Lattice-matched InAlN on relaxed InGaN: limits and scaling with lattice-constant bowing

1. Premises

A uniform InAlN layer, with indium fraction x on its metal sites, lies on an InGaN template with indium fraction y. In the model both crystals are hexagonal, their basal planes are parallel, and all lattice constants refer to the basal plane and to one temperature. The template is fully relaxed and rigid, so it keeps its own lattice constant a₀. The layer is coherent, so it adopts a₀ in the plane. If the stress-free lattice constant of the layer is a, its in-plane strain is

ε = (a₀ − a)/a,   (1)

positive in tension. Lattice matching means ε = 0.

Each alloy is taken to follow a quadratic law over its whole composition range:

a(x) = x a_InN + (1 − x) a_AlN − d x(1 − x),   (2)

a₀(y) = y a_InN + (1 − y) a_GaN − d′ y(1 − y).   (3)

The bowing parameters d and d′ are lengths. With this sign convention, positive bowing puts the lattice constant below the straight line between the binaries, which is Vegard's law. We assume a_AlN < a_GaN < a_InN and a_AlN < a₀ < a_InN. Sections 2 to 7 treat a₀ as given, Section 8 restores its dependence on y, and Section 9 supplies numbers.

2. Dimensional analysis

Pause and predict: four lengths, a_AlN, a_InN, a₀ and d, enter the condition a(x) = a₀. On how many pure numbers does the matching composition depend?

On two. Independence of the unit of length reduces four lengths to three ratios. One more variable drops out because adding the same length to a_AlN, a_InN and a₀ leaves the condition unchanged. With the differences

D = a_InN − a_AlN,   m = a₀ − a_AlN,

the condition reads

d x² + (D − d)x − m = 0.   (4)

Divide by D and define x₀ = m/D and b = d/D. Then

f(x) = x − b x(1 − x) − x₀ = 0,   (5)

where f = (a − a₀)/D is the mismatch in units of D. The number x₀ is the composition that Vegard's law for the layer would give, and the premises put it between 0 and 1. The number b measures the bowing against the difference of the binary lattice constants. Two abbreviations will recur:

g = x₀(1 − x₀),   t = 1 − 2x₀.

They obey 0 < g ≤ 1/4, |t| < 1 and t² = 1 − 4g.

Replacing x by 1 − x, x₀ by 1 − x₀ and b by −b turns f into −f. The solution x(x₀, b) therefore has the mirror symmetry

x(x₀, b) = 1 − x(1 − x₀, −b).   (6)

Each limit found for positive b gives one for negative b, and each limit near AlN gives one near InN.

3. Choosing the root

The slope f′(x) = 1 − b + 2bx runs from 1 − b at x = 0 to 1 + b at x = 1. The lattice constant thus rises monotonically with x for |b| ≤ 1 and has an interior extremum for |b| > 1.

Pause and predict: when |b| > 1, can two different compositions match the same template?

Not within the premises. We have f(0) = −x₀ < 0 and f(1) = 1 − x₀ > 0. A polynomial of degree at most two that changes sign between two points has one simple root between them and no second one. At this root f is increasing, so f′ is positive there. Squaring f′ and using (5) gives f′ = S at the root, with

S = √[(1 − b)² + 4b x₀] = √(1 − 2tb + b²).   (7)

Since S² = (b − t)² + 4g, S is real and positive for every real b. Solving 1 − b + 2bx = S gives the matching composition:

x = (S − 1 + b)/(2b) = 2x₀/(1 − b + S).   (8)

The second form follows from x₀ = x(1 − b + bx) and holds at b = 0 as well. Differentiating (5) with respect to x₀ gives S ∂x/∂x₀ = 1, and (7) gives ∂S/∂x₀ = 2b/S. Hence

∂x/∂x₀ = 1/S,   ∂²x/∂x₀² = −2b/S³.   (9)

4. Weak bowing

Pause and predict: for a small positive d, does matching need more indium than x₀ or less? At which composition is the change largest?

More, because positive bowing shrinks the lattice constant and extra indium has to restore it. Put x = x₀ + δ in (5):

δ = b(g + tδ − δ²).   (10)

Insert δ = c₁b + c₂b² + c₃b³ + … and compare powers of b. The first power gives c₁ = g, the second c₂ = t c₁, and the third c₃ = t c₂ − c₁². Therefore

x = x₀ + g b + g t b² + g(t² − g) b³ + ….   (11)

To first order, and in the original variables,

x ≈ x₀ + (d/D) x₀(1 − x₀),   x₀ = m/D.   (12)

The leading correction to the shift in (12) has the relative size bt. For x₀ < 1/2 the b² term adds indium whatever the sign of b, and for x₀ > 1/2 it removes indium. At x₀ = 1/2 it vanishes, and the first correction to (12) is −b³/16.

The largest shift follows without expansion. By (5), x − x₀ = b x(1 − x), so

|x − x₀| ≤ |b|/4.

Equality holds at x = 1/2. This composition matches the template with x₀ = 1/2 − b/4, which lies in the allowed range when |b| < 2.

5. Strong bowing and the crossover in b

Pause and predict: the coefficients in (11) depend on x₀. Does the range of b in which the series converges depend on x₀ too?

It does not. A power series converges out to the nearest singularity of its function in the complex plane. The point b = 0 is regular by the second form of (8), so by the first form the singularities at finite b are the branch points of S. These lie at

b = t ± i√(1 − t²).

Both have modulus 1. The radius of convergence is therefore 1 for every x₀ between 0 and 1. The series converges for |d| < D and diverges for |d| > D, the same boundary at which a(x) ceases to be monotonic.

To pass beyond it, write (5) for the aluminium fraction z = 1 − x:

z + b z(1 − z) = 1 − x₀.

Pause and predict: as b grows large and positive, the right side stays fixed. How must z scale?

The product z(1 − z) must fall as 1/b. Positive b makes x > x₀, so z stays away from 1 and must itself fall as 1/b. Setting z = w/b gives

w + (1/b) w(1 − w) = 1 − x₀.

This is the equation for z again, with 1/b in place of b. For b > 0 the root between 0 and 1 is the smaller root of either equation, and multiplication by b preserves the order of the roots. Hence

1 − x(x₀, b) = [1 − x(x₀, 1/b)]/b   for b > 0.   (13)

Strong bowing is thus mapped onto weak bowing. Inserting (11) on the right gives

x = 1 − (1 − x₀)/b + g/b² + …   for b > 1,   (14)

and the mirror symmetry (6) gives

x = x₀/|b| − g/b² + …   for b < −1.   (15)

In terms of lengths the leading behaviour is 1 − x ≈ (a_InN − a₀)/d for large positive d, and x ≈ m/|d| for large negative d. The scale D has dropped out of both. The leading weak-bowing value of z, which is 1 − x₀, and its leading strong-bowing value, (1 − x₀)/b, meet at b = 1. At that crossover (5) becomes x² = x₀, so x = √x₀.

6. The ends of the range of x₀

Pause and predict: let the template approach the lattice constant of AlN, so that x₀ → 0. Does the matching indium fraction go to zero in proportion to x₀?

That depends on b, because S tends to |1 − b|. For b < 1, (8) gives x → 0, and the derivatives (9) supply the Taylor series

x = x₀/(1 − b) − b x₀²/(1 − b)³ + ….   (16)

The shift x − x₀ vanishes in this limit, but the ratio x/x₀ tends to 1/(1 − b). The reason is that the slope of a(x) at x = 0 is D − d.

For b = 1 that slope is zero, and x = √x₀ replaces the linear law. For b > 1, (8) and (9) give

x = 1 − 1/b + x₀/(b − 1) + ….

Here x stays finite: a(x) first dips below a_AlN and returns to it at x = 1 − 1/b.

The passage from the linear law to the square root can be put on a single curve. For 0 < b < 1 define

X = b x/(1 − b),   U = b x₀/(1 − b)².

Equation (5) becomes X + X² = U, which contains no further parameter. Its positive root is X = √(U + 1/4) − 1/2, with the limits

X = U − U² + …   for U ≪ 1,

X = √U − 1/2 + 1/(8√U) + …   for U ≫ 1.

The leading terms U and √U meet at U = 1, that is, at x₀ = (1 − b)²/b. This crossover lies below x₀ = 1 if b² − 3b + 1 < 0, which requires b > (3 − √5)/2 ≈ 0.382. For smaller positive b, every allowed template has U < 1 and lies on the linear side.

The opposite end, x₀ → 1, needs no new work. Applying (6) to (16) gives, for b > −1,

1 − x = (1 − x₀)/(1 + b) + b(1 − x₀)²/(1 + b)³ + ….   (17)

7. Crossovers set by a strain tolerance

Pause and predict: suppose the layer must satisfy |ε| ≤ τ, with τ ≪ 1. Is |b| ≪ 1 enough to justify choosing the composition by Vegard's law?

It is not, because the tolerance brings in a third pure number, which can itself be small. For a layer of arbitrary composition, a = a₀ + D f, and (1) becomes

ε = −D f/(a₀ + D f).   (18)

To first order in τ the tolerance therefore reads |f| ≤ η, where the third number is

η = τ a₀/D.

Near the root the slope of f is S. To first order in η, the allowed compositions thus form a window of half-width η/S around the matching composition.

A layer with the Vegard composition x₀ has f = −bg by (5). Its strain is ε = d g/(a₀ − d g), tensile for positive d as long as the lattice constant a₀ − d g is positive. The tolerance is used up when |b| reaches

b₁ = η/g.   (19)

Since g ≤ 1/4, this threshold is at least 4η, and it grows towards either end of the range of x₀. It is b₁, rather than 1, with which |b| must be compared.

Pause and predict: if the composition is chosen by (12) instead, with which power of η does the threshold scale?

With the square root, unless t is near zero. By (10), f(x₀ + δ) = δ − b(g + tδ − δ²). Setting δ = bg cancels the first-order term and leaves

f = −g t b² + g² b³.   (20)

Keeping the b² term gives the threshold

b₂ = √[η/(g|t|)],   (21)

under the condition b₂ g ≪ |t|. At t = 0 the cubic term is the whole residual, and the threshold is (16η)^(1/3).

For a fixed template with t ≠ 0 and for η → 0, the three crossovers are ordered as b₁ ≪ b₂ ≪ 1. Below b₁, Vegard's law meets the tolerance. Between b₁ and b₂, the first-order formula (12) is needed and suffices. The root (8) gives f = 0 and so meets the tolerance for every b.

8. The template as a variable

Define r = (a_GaN − a_AlN)/D and k = d′/D. Equation (3) then gives

x₀ = v − k y(1 − y),   v = r + (1 − r)y.   (22)

Here v is the matching composition when both alloys obey Vegard's law. We take 0 ≤ y < 1 and |k| < 1 − r. Then dx₀/dy = 1 − r − k(1 − 2y) is positive, and x₀ rises from r towards 1, as the premises require. The two terms of v are equal at y = r/(1 − r). Below this crossover the offset between GaN and AlN accounts for most of v, and above it the indium in the template does.

Inserting (22) in (12) and keeping the first order in b and k gives

x ≈ v + b v(1 − v) − k y(1 − y).   (23)

Pause and predict: if both bowing parameters are positive, can their effects cancel? Would the cancellation survive beyond first order?

It can, and it does. The composition x = v solves (5) whenever f(v) = k y(1 − y) − b v(1 − v) is zero, and this statement involves no expansion. Because 1 − v = (1 − r)(1 − y),

f(v) = (1 − y){[k − b(1 − r)²] y − b r(1 − r)}.

The cancellation occurs at

y_c = b r(1 − r)/[k − b(1 − r)²].   (24)

For b > 0 this lies between 0 and 1 if k > b(1 − r). In terms of lengths the condition is d′/(a_InN − a_GaN) > d/D: the relative bowing of the template must exceed that of the layer. When it is met, f(v) is negative below y_c, so x > v there, and positive above y_c, so x < v there.

For a dilute template, let x_G and S_G be the values of (8) and (7) at x₀ = r, which is pure GaN. With p = 1 − r − k, (22) reads x₀ − r = p y + k y², and the derivatives (9) give

x = x_G + (p/S_G) y + (k/S_G − b p²/S_G³) y² + ….   (25)

For an indium-rich template put s = 1 − y and q = 1 − r + k, so that 1 − x₀ = q s − k s². For b > −1, (17) gives

1 − x = q s/(1 + b) + [b q²/(1 + b)³ − k/(1 + b)] s² + ….   (26)

In both limits, positive b and k contribute to the quadratic term with opposite signs.

9. Numbers for a model of InAlN on InGaN

Take the assumed lattice constants a_AlN = 3.11 Å, a_GaN = 3.19 Å and a_InN = 3.54 Å, the assumed bowing parameters d = 0.04 Å and d′ = 0.05 Å, and an assumed tolerance τ = 0.001. All results below belong to this model and are not data for the real alloys. The parameters give D = 0.430 Å, b = 0.0930, k = 0.116 and r = 0.186.

For a template with y = 0.1, equation (3) gives a₀ = 3.2205 Å. Then m = 0.1105 Å, x₀ = 0.2570, g = 0.191 and t = 0.486. The scaled variable of Section 6 is U = 0.0291, on the linear side of its crossover. The tolerance gives η = 0.00749, and the thresholds (19) and (21) are b₁ = 0.0392 and b₂ = 0.284. They correspond to bowing parameters of 0.0169 Å and 0.122 Å. Solving ε = τ with (18) and both terms of (20) moves the second threshold, for positive b, to 0.302.

Pause and predict: compare b with b₁ and b₂. Which of the compositions x₀ and (12) meets the tolerance?

Since b₁ < b < b₂, the Vegard composition fails and the first-order composition passes. The strains, computed from (1) and (2), confirm this:

Vegard's law for the layer: x = 0.25698, ε = 0.00238
First order, (12): x = 0.27474, ε = 1.03 × 10⁻⁴
Second order, (11): x = 0.27554, ε = 5.7 × 10⁻⁷
Root (8): x = 0.27555, ε = 0

The matching composition lies 0.0186 above x₀. With S = 0.958, the allowed window has the half-width η/S = 0.00782, so x₀ falls outside it.

To see the crossover at b = 1, keep x₀ fixed and vary b. The weak form below is (11) through b², and the strong form is (14) through 1/b².

b = 1/4: root 0.3105, weak form 0.3105, strong form 1.0829
b = 1/2: root 0.3740, weak form 0.3756, strong form 0.2777
b = 1: root 0.5069, weak form 0.5407, strong form 0.4479
b = 2: root 0.6870, weak form 1.0101, strong form 0.6762
b = 4: root 0.8276, weak form 2.5056, strong form 0.8262

The weak form is the closer one in the first two rows and the strong form in the last two. The roots also obey (13): the aluminium fraction at b = 2 is half that at b = 1/2.

The relative bowing b runs from 1/4 to 5/2 in the figure, which compares the root (8) with the weak and strong forms at fixed x₀ = 0.2570. The root follows the weak form at small b and approaches the strong form at large b; at the crossover b = 1 it lies between them, at x = √x₀ = 0.5069. Far enough outside its own regime each form exceeds x = 1, whereas the root stays between x₀ and 1.

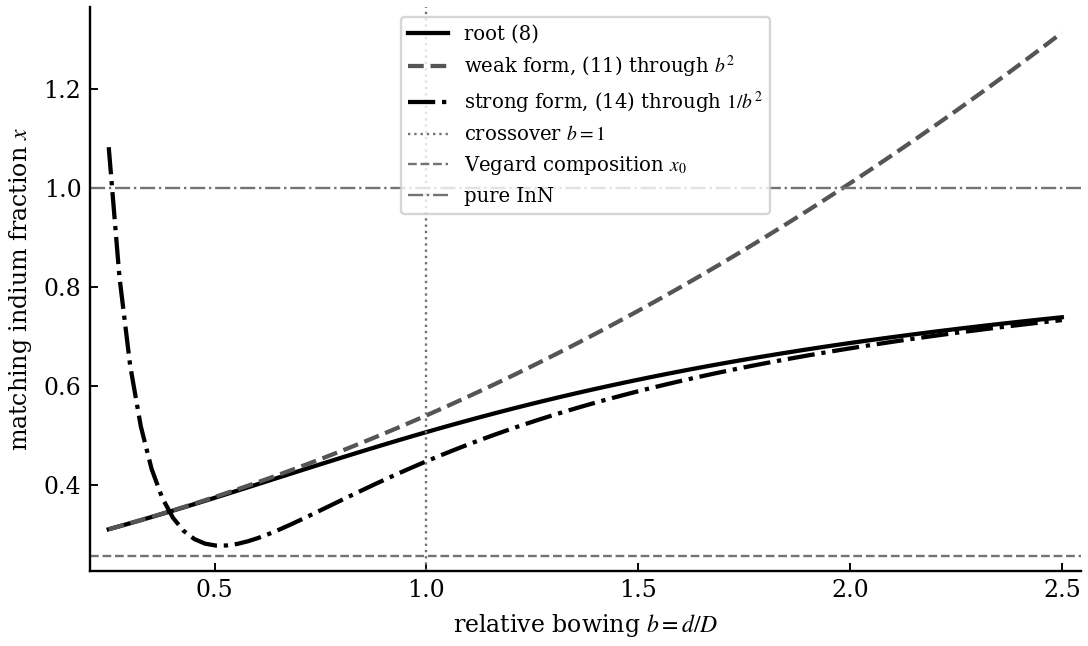

Now return to the assumed value of b and vary the template. The expansion (25) becomes

x ≈ 0.2010 + 0.7388 y + 0.0694 y²,

which gives 0.2756 at y = 0.1. At the other end, the leading term of (26) is 1 − x ≈ 0.851 (1 − y). The two terms of v are equal at y = 0.229. The model satisfies k > b(1 − r), and (24) places the cancellation at y_c = 0.258. The root (8) shows x − v changing sign across this value:

y = 0: v = 0.1860, x = 0.2010, x − v = 0.0149
y = 0.1: v = 0.2674, x = 0.2755, x − v = 0.0081
y = 0.2: v = 0.3488, x = 0.3514, x − v = 0.0026
y = 0.4: v = 0.5116, x = 0.5070, x − v = -0.0047
y = 0.6: v = 0.6744, x = 0.6672, x − v = -0.0073

Pause and predict: if d and d′ are both doubled, what happens to x − v and to y_c?

By (23), x − v doubles to first order. At y = 0.1 the root (8) takes it from 0.00810 to 0.0169. The cancellation point does not move, because (24) depends on b and k through their ratio. For both sets of bowing parameters, the template with y = 0.258 is matched by the layer with x = v = 0.396.